# Resonant Raman scattering from a point defect: the sum over states and its sum rule

A point defect in a transparent dielectric, illuminated inside its absorption band, takes photons out of the beam and re-emits some of them. If it ends in the vibrational level where it started, the scattered photon has the laser energy: this is Rayleigh scattering. If it ends in another level, the photon energy is shifted by the vibrational energy difference: this is Raman scattering.

The summed strength of all these lines is fixed by the absorption, the transition dipole and the damping of the excited state. We derive this sum rule in closed form for four levels, prove it for any number of levels, and convert it into cross-sections and photon counts.

## 1. Premises and conventions

SI units are used, and $\mathrm i$ is the imaginary unit.

1. **Host.** The host is unbounded, isotropic, non-magnetic and lossless, with a constant refractive index $n$. Any local-field factor is included in the transition dipole.
2. **Light.** The field is $\mathrm{Re}[F e^{-\mathrm i\omega_L t}]$ and the photon energy is $E_L=\hbar\omega_L$. With this sign, absorption corresponds to a positive imaginary part of the polarisability. The field is weak enough for lowest-order perturbation theory.
3. **States.** Each state is a product of an electronic and a vibrational state (Born–Oppenheimer approximation). The initial and final vibrational states $|i\rangle$ and $|f\rangle$ belong to the electronic ground state. The states $|v\rangle$ belong to one excited electronic state. Each of the two sets is an orthonormal basis of the same vibrational space. The energies $E_i$, $E_f$ and $E_v$ include the electronic energy.
4. **Dipole.** The electronic transition dipole has a real magnitude $M$ and a fixed direction $\hat{\mathbf d}$, both independent of the vibrational coordinate (Condon approximation). The laser is polarised along $\hat{\mathbf d}$.
5. **Damping.** Every excited level has the same constant damping energy $\Gamma$. Its amplitude decays as $e^{-\Gamma t/\hbar}$ and its population at the rate $2\Gamma/\hbar$, so $\Gamma$ is the half width at half maximum of each absorption line. The decay is radiative or non-radiative, and there is no pure dephasing.
6. **Resonance.** The resonant term of this one electronic state is kept, and all other terms of the polarisability are dropped.

## 2. The resonant sum over states

Second-order perturbation theory gives the Kramers–Heisenberg–Dirac tensor for the transition $i\to f$:

$$
\alpha^{jk}_{fi}=\sum_m\left[\frac{\langle f|\mu_j|m\rangle\langle m|\mu_k|i\rangle}{E_m-E_i-E_L-\mathrm i\Gamma}+\frac{\langle f|\mu_k|m\rangle\langle m|\mu_j|i\rangle}{E_m-E_f+E_L}\right].
$$

In this formula the kets include the electronic part, $m$ runs over intermediate states, and $\mu_j$ is a Cartesian component of the dipole operator. The indices $j$ and $k$ refer to the scattered and incident polarisations.

Premise 6 removes the second term and restricts $m$ to the levels $v$. By premises 3 and 4, each dipole matrix element is $M\hat d_j$ times a vibrational overlap. The tensor therefore becomes $\hat d_j\hat d_k\,\alpha_{fi}$, with the scalar

$$
\alpha_{fi}=M^2\sum_v\frac{\langle f|v\rangle\langle v|i\rangle}{E_v-E_i-E_L-\mathrm i\Gamma}. \tag{1}
$$

Each term is one path from $i$ through $v$ to $f$, and the paths are added before the modulus is squared. We measure polarisabilities in units of $M^2/\Gamma$ by defining

$$
A_{fi}=\frac{\Gamma}{M^2}\,\alpha_{fi},
$$

and call $|A_{fi}|^2$ the strength of the line $i\to f$.

## 3. The four-level model

### Levels and overlaps

A one-dimensional vibrational space has no second final level and hence no Raman line. The smallest space with a Raman line has two dimensions, which gives four levels in all.

The ground levels are $|0\rangle$ at energy zero and $|1\rangle$ at energy $W$. The excited levels are $|a\rangle$ at $E_a$ and $|b\rangle$ at $E_a+\Delta$. The defect starts in $|0\rangle$. We take the excited vibrational basis to be the ground basis rotated by an angle $\theta$:

$$
|a\rangle=\cos\theta\,|0\rangle+\sin\theta\,|1\rangle,\qquad
|b\rangle=-\sin\theta\,|0\rangle+\cos\theta\,|1\rangle .
$$

The angle measures how much electronic excitation changes the vibrational states. The Franck–Condon weights, which are the squared overlaps with the initial level, are $w_a=\cos^2\theta$ and $w_b=\sin^2\theta$, with $w_a+w_b=1$.

Define the reduced detuning $x=(E_L-E_a)/\Gamma$ and the reduced spacing $\delta=\Delta/\Gamma$. The two resonance factors are

$$
g_a=\frac{1}{-x-\mathrm i},\qquad g_b=\frac{1}{\delta-x-\mathrm i}.
$$

For any real $y$, the number $1/(y-\mathrm i)$ equals $(y+\mathrm i)/(y^2+1)$. Its imaginary part thus equals its squared modulus:

$$
|g_v|^2=\mathrm{Im}\,g_v,\qquad v=a,b. \tag{2}
$$

### The two amplitudes

Equation (1) has two terms for each final level. Bringing them over a common denominator gives

$$
A_{00}=w_ag_a+w_bg_b=\frac{w_a\delta-x-\mathrm i}{(-x-\mathrm i)(\delta-x-\mathrm i)}, \tag{3}
$$

$$
A_{10}=\sin\theta\cos\theta\,(g_a-g_b)=\frac{\delta\sin\theta\cos\theta}{(-x-\mathrm i)(\delta-x-\mathrm i)}. \tag{4}
$$

The Rayleigh amplitude $A_{00}$ is a weighted sum of the resonance factors, and the Raman amplitude $A_{10}$ is proportional to their difference. The Raman line vanishes for $\theta=0$, where excitation leaves the vibrational states unchanged. It also vanishes for $\delta=0$, where the two paths cancel.

### Adding the strengths

Squaring the two amplitudes gives

$$
|A_{00}|^2=w_a^2|g_a|^2+w_b^2|g_b|^2+X,
$$

$$
|A_{10}|^2=w_aw_b\left(|g_a|^2+|g_b|^2\right)-X.
$$

The same interference term appears in both, with opposite signs:

$$
X=2w_aw_b\,\mathrm{Re}(g_ag_b^*)=\frac{2w_aw_b\,[1-x(\delta-x)]}{Q},
$$

where $Q=(1+x^2)\,[1+(\delta-x)^2]$. Interference moves strength from one line to the other and drops out of their sum. In that sum the coefficient of $|g_a|^2$ is $w_a^2+w_aw_b=w_a$, and that of $|g_b|^2$ is likewise $w_b$. With Eq. (2),

$$
|A_{00}|^2+|A_{10}|^2=w_a|g_a|^2+w_b|g_b|^2=\mathrm{Im}\,A_{00}. \tag{5}
$$

This is the sum rule of the model. It holds for every detuning, spacing and angle.

### Closed forms and the Raman share

The three quantities in Eq. (5) are

$$
|A_{00}|^2=\frac{(x-w_a\delta)^2+1}{Q},\qquad |A_{10}|^2=\frac{w_aw_b\delta^2}{Q},
$$

$$
\mathrm{Im}\,A_{00}=\frac{w_a}{1+x^2}+\frac{w_b}{1+(\delta-x)^2}. \tag{6}
$$

The share of the total strength that goes into the Raman line is therefore

$$
r=\frac{|A_{10}|^2}{|A_{00}|^2+|A_{10}|^2}=\frac{w_aw_b\delta^2}{(x-w_a\delta)^2+1+w_aw_b\delta^2}. \tag{7}
$$

This is a Lorentzian in the laser energy. It peaks between the two excited levels, at $E_L=E_a+w_a\Delta$, with the value

$$
r_{\max}=\frac{w_aw_b\delta^2}{1+w_aw_b\delta^2}.
$$

If the damping is increased at fixed $\Delta$, then $\delta$ falls and $r_{\max}$ falls with it. Damping thus lowers the largest share that the Raman line can take.

## 4. The model with numbers

Consider a model defect in a dielectric with a visible absorption band and one local vibration. All parameters in the following table are assumed, and the results are those of the model.

| Parameter | Symbol | Assumed value |
|---|---|---|
| Lower excited level | $E_a$ | 2.30 eV |
| Excited-level spacing | $\Delta$ | 40 meV |
| Ground-level spacing (Raman shift) | $W$ | 50 meV |
| Damping | $\Gamma$ | 10 meV |
| Weight of the upper excited level | $w_b$ | 0.25 |
| Transition dipole per elementary charge | $M/e$ | 0.05 nm |
| Refractive index | $n$ | 1.5 |

These give a reduced spacing $\delta$ of 4.0 and a dipole of 2.40 debye. In the next table, the sum is formed from the two line strengths, while the last column is calculated separately from the two Lorentzians of Eq. (6).

| $E_L$ (eV) | $X$ | Rayleigh strength | Raman strength | Sum | $\mathrm{Im}\,A_{00}$ |
|---|---|---|---|---|---|
| 2.26 | 0.0112 | 0.0452 | 0.0027 | 0.0480 | 0.0480 |
| 2.30 | 0.0221 | 0.5882 | 0.1765 | 0.7647 | 0.7647 |
| 2.32 | -0.0450 | 0.0800 | 0.1200 | 0.2000 | 0.2000 |
| 2.33 | -0.0375 | 0.0500 | 0.1500 | 0.2000 | 0.2000 |
| 2.34 | 0.0221 | 0.1176 | 0.1765 | 0.2941 | 0.2941 |

The last two columns agree in every row. Where $x(\delta-x)>1$, the term $X$ is negative and interference transfers strength from the Rayleigh line to the Raman line. The Raman share is 0.0566 in the first row and reaches its maximum of 0.750 at 2.33 eV.

## 5. The general statement

Now let the vibrational space have any dimension, with any number of modes and any potential. Define the Hermitian operator

$$
K=\sum_v(E_v-E_i-E_L)\,|v\rangle\langle v|
$$

and the resolvent $G=(K-\mathrm i\Gamma)^{-1}$. Equation (1) then reads $\alpha_{fi}=M^2\langle f|G|i\rangle$. The proof has two steps.

**Closure.** The final levels form a complete set, so $\sum_f|f\rangle\langle f|=1$ and

$$
\sum_f|\alpha_{fi}|^2=M^4\sum_f\langle i|G^\dagger|f\rangle\langle f|G|i\rangle=M^4\langle i|G^\dagger G|i\rangle .
$$

**Common damping.** Since $G^\dagger=(K+\mathrm i\Gamma)^{-1}$,

$$
G-G^\dagger=G^\dagger\left[(K+\mathrm i\Gamma)-(K-\mathrm i\Gamma)\right]G=2\mathrm i\Gamma\,G^\dagger G .
$$

The diagonal element of the left side is $2\mathrm i\,\mathrm{Im}\langle i|G|i\rangle$. Combining the two steps gives

$$
\boxed{\;\sum_f|\alpha_{fi}|^2=\frac{M^2}{\Gamma}\,\mathrm{Im}\,\alpha_{ii}\;} \tag{8}
$$

In reduced form this is $\sum_f|A_{fi}|^2=\mathrm{Im}\,A_{ii}$. The sum includes the Rayleigh term $f=i$.

### Comparison with the model

In the basis $|0\rangle,|1\rangle$, the four-level model has

$$
\frac{K}{\Gamma}=\begin{pmatrix}w_b\delta-x&-\delta\sin\theta\cos\theta\\-\delta\sin\theta\cos\theta&w_a\delta-x\end{pmatrix}.
$$

The first column of $(K/\Gamma-\mathrm i)^{-1}$ consists of the amplitudes (3) and (4), so Eq. (5) is the two-dimensional case of Eq. (8). Each step of the proof has its counterpart in the model.

- **Closure is the cancellation of $X$.** Summed over final levels, the cross term between paths $a$ and $b$ carries the factor $\sum_f\langle a|f\rangle\langle f|b\rangle=\langle a|b\rangle=0$. If some final levels are left out, non-negative terms are lost and the right side of Eq. (8) becomes an upper bound.
- **The resolvent identity is Eq. (2).** If the levels have different dampings $\Gamma_v$, the cross terms still cancel, but each level keeps its own denominator. The right side of Eq. (8) is then $M^2\sum_v\mathrm{Im}\,\alpha_{ii}^{(v)}/\Gamma_v$, where $\alpha_{ii}^{(v)}$ is the term of level $v$ in Eq. (1), evaluated with $\Gamma_v$.

### A ceiling on the Raman strength

Separating the Rayleigh term in Eq. (8) and completing the square gives

$$
\sum_{f\ne i}|A_{fi}|^2=\mathrm{Im}\,A_{ii}-|A_{ii}|^2=\frac14-\left|A_{ii}-\frac{\mathrm i}{2}\right|^2 . \tag{9}
$$

The complex elastic amplitude thus determines the summed strength of all Raman lines, and that sum cannot exceed $1/4$. The four-level model approaches this ceiling: for $w_a=w_b=1/2$ and $x=0$, its Raman strength is $\delta^2/[4(1+\delta^2)]$, which tends to $1/4$ as $\delta\to\infty$.

The plot below shows the Rayleigh and Raman strengths of the model defect of Section 4 against the laser energy, with $\Delta$ = 40 meV, $\Gamma$ = 10 meV and $w_b$ = 0.25. At every energy the two add up to $\mathrm{Im}\,A_{00}$, with the Rayleigh line taking most of the strength at the lower excited level and the Raman line the larger part at the upper one. Although the two absorption peaks differ in height, the Raman strength has two equal maxima, both below the ceiling of $1/4$.

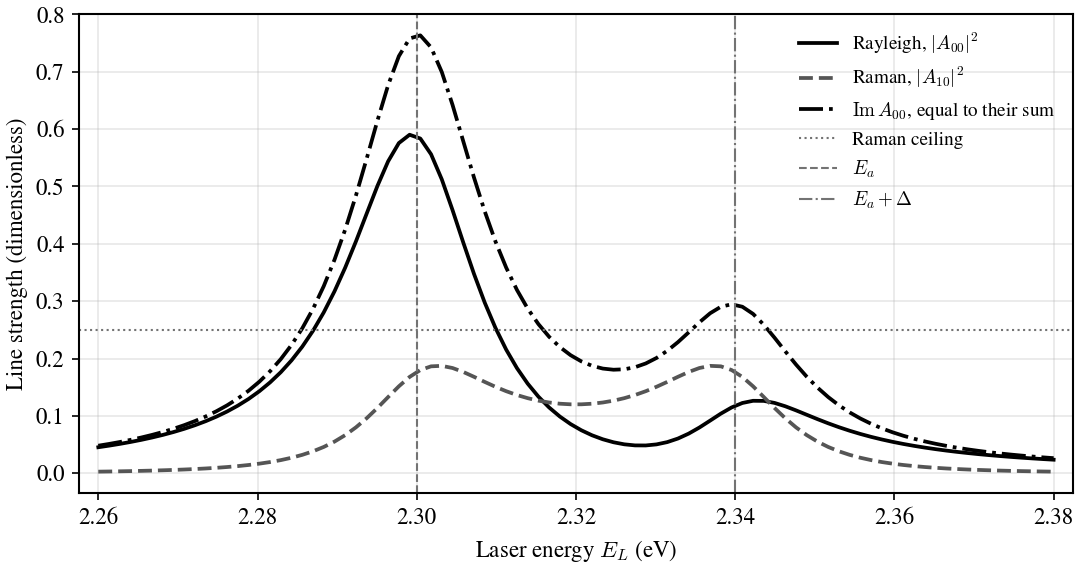

## 6. From polarisabilities to cross-sections

The incident intensity is $n\varepsilon_0c|F|^2/2$. The field does work on the induced dipole $\alpha_{ii}F$ at the mean rate $\omega_L\,\mathrm{Im}\,\alpha_{ii}\,|F|^2/2$. The ratio is the absorption cross-section,

$$
\sigma_{\rm abs}=\frac{\omega_L\,\mathrm{Im}\,\alpha_{ii}}{n\varepsilon_0c}. \tag{10}
$$

It counts every photon removed from the beam, whether that photon is re-emitted or turned into heat.

The line $i\to f$ has the frequency $\omega_f=\omega_L-(E_f-E_i)/\hbar$, which we take to be positive for every contributing level. By the dipole radiation formula, the amplitude $\alpha_{fi}F$ radiates the power $n\omega_f^4|\alpha_{fi}F|^2/(12\pi\varepsilon_0c^3)$ into all directions. Dividing by $\hbar\omega_f$ gives a photon rate. Dividing that rate by the incident photon flux gives the photon-counting cross-section

$$
\sigma_{fi}=\frac{\omega_L\omega_f^3\,|\alpha_{fi}|^2}{6\pi\varepsilon_0^2c^4}. \tag{11}
$$

To sum over lines, introduce the strength-weighted mean of the cubed frequency ratio,

$$
\kappa=\frac{\sum_f(\omega_f/\omega_L)^3|\alpha_{fi}|^2}{\sum_f|\alpha_{fi}|^2}.
$$

Equations (8), (10) and (11) then give

$$
\sigma_{\rm tot}=\sum_f\sigma_{fi}=\kappa\,\frac{\omega_L^4M^2\,\mathrm{Im}\,\alpha_{ii}}{6\pi\varepsilon_0^2c^4\,\Gamma}=\kappa\,\sigma_{\rm abs}\,\frac{n\omega_L^3M^2}{6\pi\varepsilon_0c^3\,\Gamma}.
$$

The spontaneous emission rate of a dipole $M$ in the host, evaluated at the laser frequency, is

$$
k_{\rm rad}=\frac{n\omega_L^3M^2}{3\pi\varepsilon_0\hbar c^3}.
$$

The total Rayleigh plus Raman cross-section is therefore

$$
\boxed{\;\sigma_{\rm tot}=\kappa\,\sigma_{\rm abs}\,\frac{\hbar k_{\rm rad}}{2\Gamma}\;} \tag{12}
$$

### Neglecting the spread of frequencies

Replacing every cubed emission frequency by $\omega_L^3$ sets $\kappa=1$, so that $\sigma_{\rm tot}\approx\sigma_{\rm abs}\,\hbar k_{\rm rad}/(2\Gamma)$. The error can be bounded. If all final levels lie between zero and $W_{\max}$ above the initial level, the definition of $\kappa$ gives

$$
(1-W_{\max}/E_L)^3\le\kappa\le1 .
$$

In the four-level model, with the share $r$ of Eq. (7),

$$
\kappa=1-r\left[1-(1-W/E_L)^3\right]. \tag{13}
$$

Under the same replacement, every excited level radiates at the rate $k_{\rm rad}$, because $\sum_f|\langle f|v\rangle|^2=1$. With a non-radiative rate $k_{\rm nr}$, premise 5 gives $2\Gamma/\hbar=k_{\rm rad}+k_{\rm nr}$, and hence

$$
\frac{\sigma_{\rm tot}}{\sigma_{\rm abs}}\approx\frac{k_{\rm rad}}{k_{\rm rad}+k_{\rm nr}}.
$$

The scattered fraction of the absorbed photons is the radiative branching ratio of the excited state. For $k_{\rm nr}=0$ it equals one, and the imaginary part of the elastic amplitude accounts for the scattering into all lines. This is the optical theorem.

## 7. A photon budget

Illuminate the model defect at 2.32 eV, midway between its excited levels. The Raman share is then 0.600.

| Quantity | Source | Value |
|---|---|---|
| Absorption cross-section | Eq. (10) | 7.09 × 10⁻¹⁷ cm² |
| Rayleigh cross-section | Eq. (11) | 1.66 × 10⁻²³ cm² |
| Raman cross-section | Eq. (11) | 2.33 × 10⁻²³ cm² |
| Rayleigh plus Raman | direct sum | 3.99 × 10⁻²³ cm² |
| Radiative rate | $k_{\rm rad}$ | 1.78 × 10⁷ s⁻¹ |
| Total decay rate | $2\Gamma/\hbar$ | 3.04 × 10¹³ s⁻¹ |
| Branching ratio | $\hbar k_{\rm rad}/(2\Gamma)$ | 5.85 × 10⁻⁷ |
| Frequency factor $\kappa$ | Eq. (13) | 0.962 |
| Total from the sum rule | Eq. (12) | 3.99 × 10⁻²³ cm² |
| Total with $\kappa=1$ | Eq. (12) | 4.15 × 10⁻²³ cm² |

Equation (12) reproduces the direct sum. Setting $\kappa=1$ overestimates it by 3.9 percent.

Now place a sheet of these defects in the host, aligned with the laser polarisation, at an areal density $N$ of 10¹² cm⁻². Assume that they act independently and that their scattered intensities add. The sheet removes the fraction $N\sigma_{\rm abs}$ of the beam, here 7.09 × 10⁻⁵, so we give every defect the same incident flux.

A beam of power $P$ in the host produces Raman photons at the rate $PN\sigma_{10}/E_L$. For a power of 1 mW this is 6.27 × 10⁴ photons per second into all directions, out of 1.91 × 10¹¹ photons per second absorbed.

## 8. Recovering the damping in a disordered film

Let disorder shift the excited levels from one defect to the next, while $M$, $\Gamma$ and the ground levels stay the same. Equation (8) holds for each defect with the same coefficient $M^2/\Gamma$. It therefore holds for the ensemble averages, which we mark with a bar.

Each Lorentzian in $\mathrm{Im}\,\alpha_{ii}$, integrated over all detunings, has the area $\pi M^2|\langle v|i\rangle|^2$. The weights add to one, so the total area is $\pi M^2$, whatever the shifts. The absorption spectrum per defect thus supplies $M$ through Eq. (10), and with it $k_{\rm rad}$. The total scattering then supplies an estimate of the damping:

$$
\Gamma_{\rm est}=\frac{\hbar k_{\rm rad}}{2}\,\frac{\bar\sigma_{\rm abs}}{\bar\sigma_{\rm tot}}=\frac{\Gamma}{\kappa_{\rm ens}}. \tag{14}
$$

Here $\kappa_{\rm ens}$ is the frequency factor formed from the averaged line strengths.

In the four-level model, shift both excited levels together by an amount distributed uniformly between $-U$ and $U$. With $u=U/\Gamma$, $x_a=x$ and $x_b=x-\delta$, the average of Eq. (6) is

$$
\overline{\mathrm{Im}\,A_{00}}=\frac{1}{2u}\sum_{v=a,b}w_v\left[\arctan(x_v+u)-\arctan(x_v-u)\right].
$$

For an assumed $U$ of 50 meV and the laser energy of Section 7, this equals 0.2678. Numerical averaging of the line strengths gives 0.1754 for the Rayleigh line and 0.0924 for the Raman line, with the sum 0.2678.

Equation (14) returns 10.2 meV for the assumed damping of 10 meV, although the level positions are spread over 100 meV. The ratio of scattering to absorption therefore measures the damping of a single defect, up to the factor $\kappa_{\rm ens}$.

## 9. Range of validity

Equation (8) rests on a weak field, the resonant term of one electronic state, Born–Oppenheimer states with a constant transition dipole, a complete set of final levels and one common damping energy. Equation (12) also uses dipole radiation into a uniform lossless host and positive scattered frequencies. Reading $\hbar k_{\rm rad}/(2\Gamma)$ as a branching ratio requires, in addition, that the damping come from population decay and that the cubed emission frequencies be replaced by $\omega_L^3$.